**What carries the quasispin.** A shell of orbital angular momentum $l$ holds $N$ electrons. Set $\hbar=1$, use Condon–Shortley phases, and group the spin-orbitals into $2l+1$ pair slots:

$$A_m^\dagger=(-1)^{l-m}a^\dagger_{m\uparrow}a^\dagger_{-m\downarrow},\qquad Q_+=Q_-^\dagger=\sum_m A_m^\dagger,\qquad Q_z=\tfrac12(\hat N-2l-1).$$

An empty or full slot is the down or up state of a spin ½, and a singly occupied slot has spin zero. Their sum $\mathbf Q$ is therefore an angular momentum, with $[Q_+,Q_-]=2Q_z$ and $M_Q=-(2l+1-N)/2$.

**Where the pairing eigenvalue comes from.** Each quasispin ladder starts at a state annihilated by $Q_-$, whose electron number is the seniority $v$. There $M_Q=-Q$, so $Q=(2l+1-v)/2$. Higher rungs are obtained by applying $Q_+$ and dividing by the positive norm. The pairing operator $Q_+Q_-=\mathbf Q^2-Q_z^2+Q_z$ has the eigenvalue

$$(Q+M_Q)(Q-M_Q+1)=\tfrac14(N-v)(4l+4-N-v).\tag{1}$$

**Why the sum of the ranks decides.** Write $Q_+=\frac12\sum C_{ab}a_a^\dagger a_b^\dagger$, with $C$ antisymmetric and $C^2=-1$. The map $f\mapsto Cf^{T}C^{-1}$ reverses the sign of each component of the one-electron $\mathbf s$ and $\mathbf l$, and reverses the order of products. A tensor $f$ of spin rank $\kappa$ and orbital rank $k$ is a symmetrised polynomial of degree $\kappa$ in $\mathbf s$ and $k$ in $\mathbf l$, so it acquires the factor $(-1)^{\kappa+k}$. For $F=\sum f_{ab}a_a^\dagger a_b$,

$$B\equiv[F,Q_+]=\tfrac12\left[1+(-1)^{\kappa+k}\right]\sum_{ab}(fC)_{ab}\,a_a^\dagger a_b^\dagger .$$

For odd $\kappa+k$, both $F$ and its adjoint commute with $Q_+$ and $Q_z$. Thus $F$ is a quasispin scalar, diagonal in $v$ and independent of $N$.

**Which even tensors scale.** For even $\kappa+k$, the anticommutation rules give

$$[Q_+,B]=0,\qquad [Q_z,B]=B,\qquad [Q_-,B]=-2F+\operatorname{tr}f .$$

Hence $F-\frac12\operatorname{tr}f$ is the $z$ component of a quasispin vector. The trace vanishes except for $\kappa=k=0$, the number operator, which must be excluded. By the Wigner–Eckart theorem, elements within one $Q$ are proportional to $M_Q$. With $\alpha,\alpha'$ denoting the remaining labels,

$$\langle Nv\alpha|F|Nv\alpha'\rangle=\frac{2l+1-N}{2l+1-v}\,\langle vv\alpha|F|vv\alpha'\rangle,\qquad v<2l+1.\tag{2}$$

For $v=2l+1$ the elements vanish, because a vector cannot connect two states with $Q=0$. Elements with $\Delta v=\pm2$ are allowed.

**The smallest shell that shows both rules.** For $l=0$ the sole even tensor is the number operator, so take $l=1$. An electron in $m=1$, spin up, blocks the slot $m=1$ and leaves two slots free. Define

$$|1\rangle=a^\dagger_{1\uparrow}|0\rangle,\qquad |a\rangle=A_0^\dagger|1\rangle,\qquad |b\rangle=A_{-1}^\dagger|1\rangle .$$

The $v=1$ ladder consists of $|1\rangle$ and

$$|3\rangle=\frac{|a\rangle+|b\rangle}{\sqrt2},\qquad |5\rangle=A_0^\dagger A_{-1}^\dagger|1\rangle .$$

Since $\mathbf L$ and $\mathbf S$ are odd tensors, all three rungs are ${}^2P$ states with $J=M_J=3/2$.

In the basis $|a\rangle,|b\rangle$, every entry of $Q_+Q_-$ is 1. Its eigenvalue is 2 for $|3\rangle$ and 0 for $|D\rangle=(|a\rangle-|b\rangle)/\sqrt2$, which thus has $v=3$. On $|1\rangle$ and $|5\rangle$ it counts the full slots, 0 and 2. All four values agree with (1).

**The scaling, by adding diagonal entries.** The determinants $|a\rangle$ and $|b\rangle$ differ in two spin-orbitals, so no one-electron operator connects them. Each free slot contributes half its value in $|3\rangle$ and its whole value in $|5\rangle$:

| $f$ | $(\kappa,k)$ | slot $0$ | slot $-1$ | $N=1$ | $N=3$ | $N=5$ |
|---|---|---|---|---|---|---|
| $l_z$ | (0,1) | 0 | 0 | 1 | 1 | 1 |
| $s_z$ | (1,0) | 0 | 0 | 1/2 | 1/2 | 1/2 |
| $3l_z^2-2$ | (0,2) | −4 | 2 | 1 | 0 | −1 |
| $\mathbf l\cdot\mathbf s$ | (1,1) | 0 | −1 | 1/2 | 0 | −1/2 |

The odd rows are constant. The even rows follow $(3-N)/2$, as (2) requires.

**Nitrogen's two zeros have different reasons.** Model $2p^3$ as an isolated configuration with terms ${}^4S$, ${}^2D$, ${}^2P$ at energies $0<E_D<E_P$, perturbed by $\zeta h$ with $h=\sum_i\mathbf l_i\cdot\mathbf s_i$. The state $|D\rangle$ has $M_L=1$, $M_S=1/2$ and is orthogonal to ${}^2P$, so it belongs to ${}^2D$. Since $h$ has the expectation values $1/2$ in $|a\rangle$ and $-1/2$ in $|b\rangle$,

$$\langle3|h|3\rangle=\langle D|h|D\rangle=0,\qquad \langle D|h|3\rangle=\tfrac12 .$$

Within a term, $\zeta h$ acts as $\lambda\,\mathbf L\cdot\mathbf S$, whose expectation value in either state is $\lambda/2$. Thus $\lambda=0$, and neither term splits in first order. For ${}^2P$ the reason is $M_Q=0$ within $Q=1$; for ${}^2D$ it is $Q=0$.

**What survives between seniorities.** The $J=3/2$ component of $|D\rangle$ has a Clebsch–Gordan amplitude of magnitude $1/\sqrt5$, so $h$ couples ${}^2D_{3/2}$ to ${}^2P_{3/2}$ with magnitude $\sqrt5/2$. The part $\frac12l_-s_+$ turns both $|a\rangle$ and $|b\rangle$ into $-a^\dagger_{1\uparrow}a^\dagger_{0\uparrow}a^\dagger_{-1\uparrow}|0\rangle/\sqrt2$, so the ${}^4S$–${}^2P$ coupling has magnitude 1. The terms ${}^4S$ and ${}^2D$ both have $Q=0$ and are not coupled. In the order ${}^4S,{}^2D,{}^2P$, with phases chosen to make these couplings positive,

$$H_{J=3/2}=\begin{pmatrix}0&0&\zeta\\0&E_D&\sqrt5\,\zeta/2\\ \zeta&\sqrt5\,\zeta/2&E_P\end{pmatrix}.$$

The levels ${}^2D_{5/2}$ and ${}^2P_{1/2}$ have no partner of equal $J$ and stay unshifted. For $|\zeta|$ small against the term separations, second-order perturbation theory gives

$$\Delta_D=E({}^2D_{5/2})-E({}^2D_{3/2})=\frac{5\zeta^2}{4(E_P-E_D)},$$

$$\Delta_P=E({}^2P_{3/2})-E({}^2P_{1/2})=\Delta_D+\frac{\zeta^2}{E_P}.$$

With the assumed model parameters $E_D$ = 2.4 eV, $E_P$ = 4 eV and $\zeta$ = 10 meV, these are $\Delta_D$ = 0.0781 meV and $\Delta_P$ = 0.103 meV. Diagonalising the matrix reproduces both to within one part in a thousand. At $N=1$, the same $\zeta$ splits the ${}^2P$ term of the same ladder in first order, by $3\zeta/2$ = 15 meV.

The parameter $\zeta$ is varied in the figure at fixed $E_D$ = 2.4 eV and $E_P$ = 4 eV, to compare the splitting at $N=1$ with $\Delta_D$ and $\Delta_P$ at $N=3$. On the logarithmic axes the first has slope 1, while the two splittings of the half-filled shell start far below it with slope 2, because their first-order terms vanish. The exact values from $H_{J=3/2}$ fall visibly below the second-order formulas only when $\zeta$ becomes comparable to the term separations.

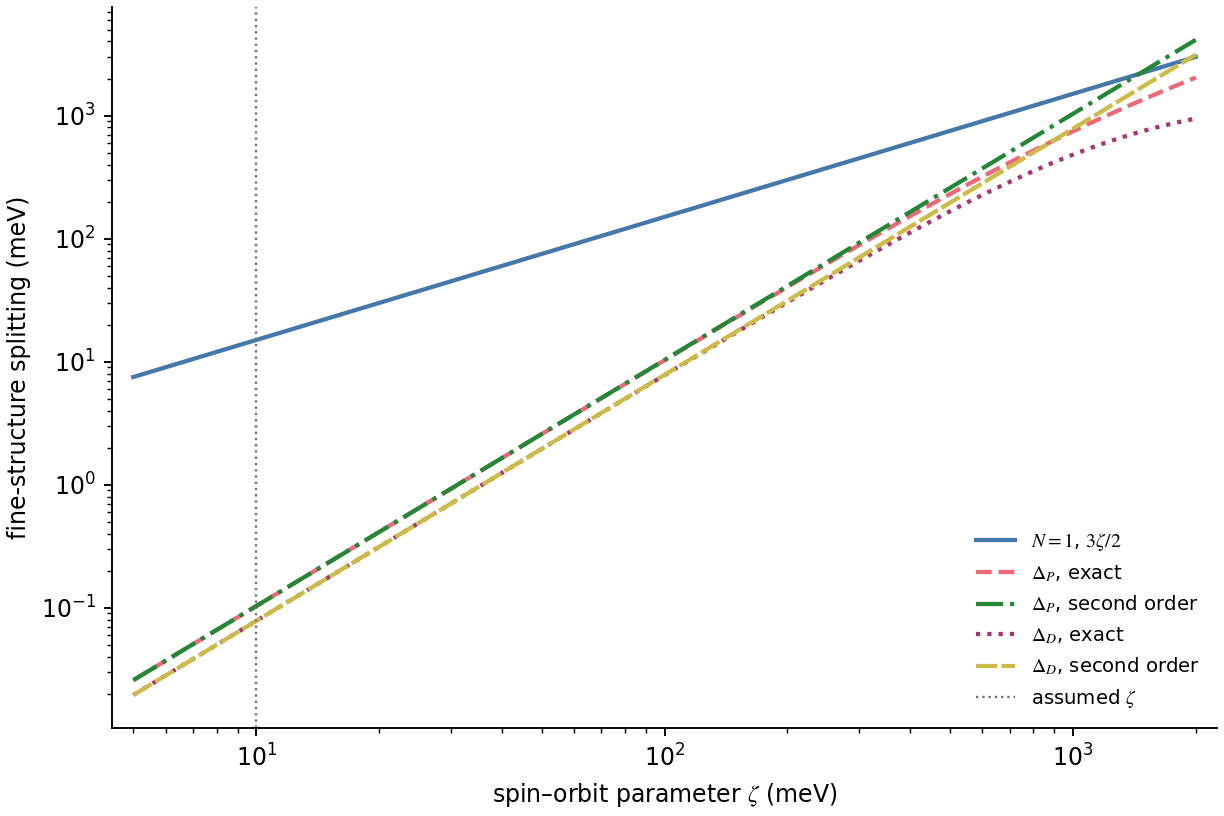

